**The result and its premises.** In a stack of $n$ transistors, all gates are at $V_{DD}$ and the output is still at $V_{DD}$. The internal nodes have no capacitance, and all thresholds equal $V_T$. With $U=V_{DD}-V_T$, the velocity-saturated top device carries $I=K(U-V_x)$, where $V_x$ is its source voltage. Each lower device is a constant conductance $G$, so $V_x=(n-1)I/G$. Eliminating $V_x$ gives

$$I=\frac{KU}{1+(n-1)r},\qquad r=\frac KG .$$

A single top device with grounded source carries $KU$, so the degradation factor is $F=KU/I=1+(n-1)r$.

**Why one ratio suffices.** $I,K,G,U$ involve two independent units, volt and ampere. They form two groups, $I/(KU)$ and $r$; $n$ is already a number. Hence $F=F(n,r)$, and $U$ sets the current scale without changing $F$.

**Why $F<n$.** Subtraction gives $n-F=(n-1)(1-r)$, which is positive for $n\ge2$ and $r<1$.

**Small and large $K$ or $G$.** Put $s=(n-1)r$ and expand $1/(1+s)$:

| Regime | Current |
|---|---|
| $s\ll1$: small $K$ or large $G$ | $KU(1-s)$ |
| $s\gg1$: large $K$ or small $G$ | $\dfrac{GU}{n-1}\left(1-\dfrac1s\right)$ |

The leading terms meet at $s=1$, where $F=2$.

**Short and tall stacks.** At $n=1$, $F=1$; each added device raises $F$ by $r$. For $n\gg1$ and fixed $r$,

$$I\simeq\frac{GU}{n}\left[1-\frac{1-r}{nr}\right].$$

The crossover $s=1$ lies at $n=1+1/r$.

**What "small drop" hides.** For $n=2$, let the lower device bend: $I=GV_x(1-V_x/V_s)$ on the rising branch $V_x\le V_s/2$. Equating the two currents gives

$$V_x=\frac{V_s}{2}\left[1+r-\sqrt{(1+r)^2-\frac{4rU}{V_s}}\right].$$

$U$ now enters $F$ through $U/V_s$. For small $U/V_s$, expanding the root gives

$$I\simeq\frac{KU}{1+r}\left[1-\frac{U}{V_s}\frac{r^2}{(1+r)^2}\right].$$

At larger $U$ the branch ends at $U_*=V_s\left(\tfrac12+\tfrac1{4r}\right)$, where $I=GV_s/4$. Just below it, $V_s/2-V_x\simeq U_*-U$, so

$$I\simeq\frac{GV_s}{4}\left[1-\frac{4(U_*-U)^2}{V_s^2}\right].$$

The small-$U$ line meets this ceiling at $U_c=V_s(1+r)/(4r)$.

**The bound with bending.** $F<2$ means $V_x<U/2$. For $U\le V_s$, the lower current rises up to $U/2$ while the top current falls. The condition is therefore that the lower device can carry more than $KU/2$ at $V_x=U/2$:

$$r<1-\frac{U}{2V_s}.$$

**Numbers for a two-high FinFET stack.** The supply is 0.75 V. The model assumes $V_T=$ 0.25 V, $K=$ 0.2 mA/V, $G=$ 0.5 mA/V and $V_s=$ 0.8 V.

| Quantity | Constant $G$ | Bending lower device |
|---|---|---|
| $V_x$ (V) | 0.143 | 0.168 |
| $I$ (mA) | 0.0714 | 0.0664 |
| $F$ | 1.40 | 1.51 |

Here $r=$ 0.400, and the single-device current is 0.100 mA. With constant $G$, the crossover $r=1$ lies at $K=$ 0.5 mA/V. Bending lowers the limit for $F<2$ to $r=$ 0.688, which this model stack still meets. Its overdrive $U=$ 0.500 V lies below $U_c=$ 0.700 V.

The current with a bending lower device is compared with its two limits, the small-$U$ line and the ceiling $GV_s/4$, for $U$ up to $U_*$ in the two-high stack with $K=$ 0.2 mA/V, $G=$ 0.5 mA/V and $V_s=$ 0.8 V held fixed. The current leaves the line gradually and flattens onto the ceiling at $U_*$. Its distance from the lower of the two limits is largest at $U_c$, where they cross.

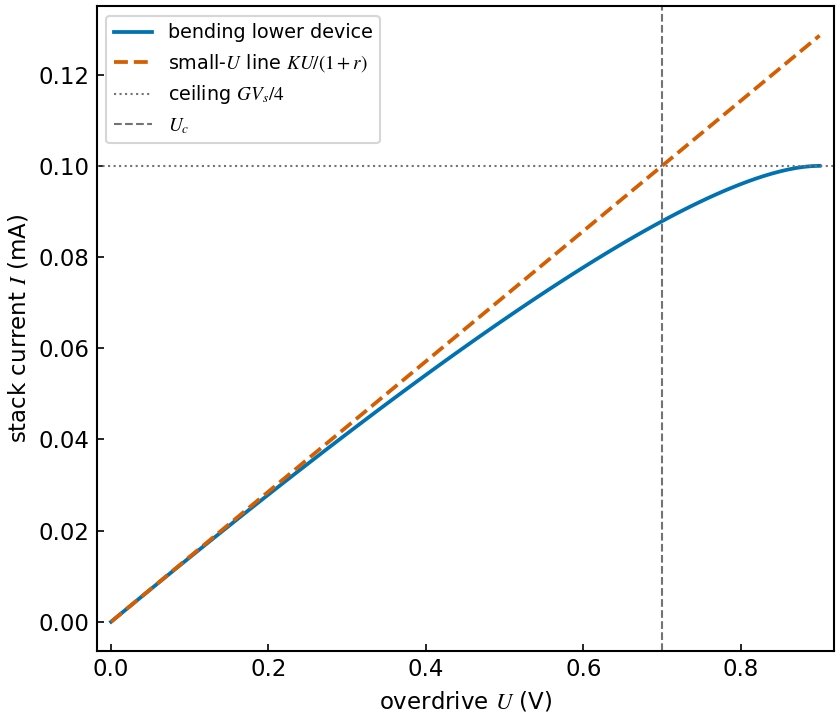

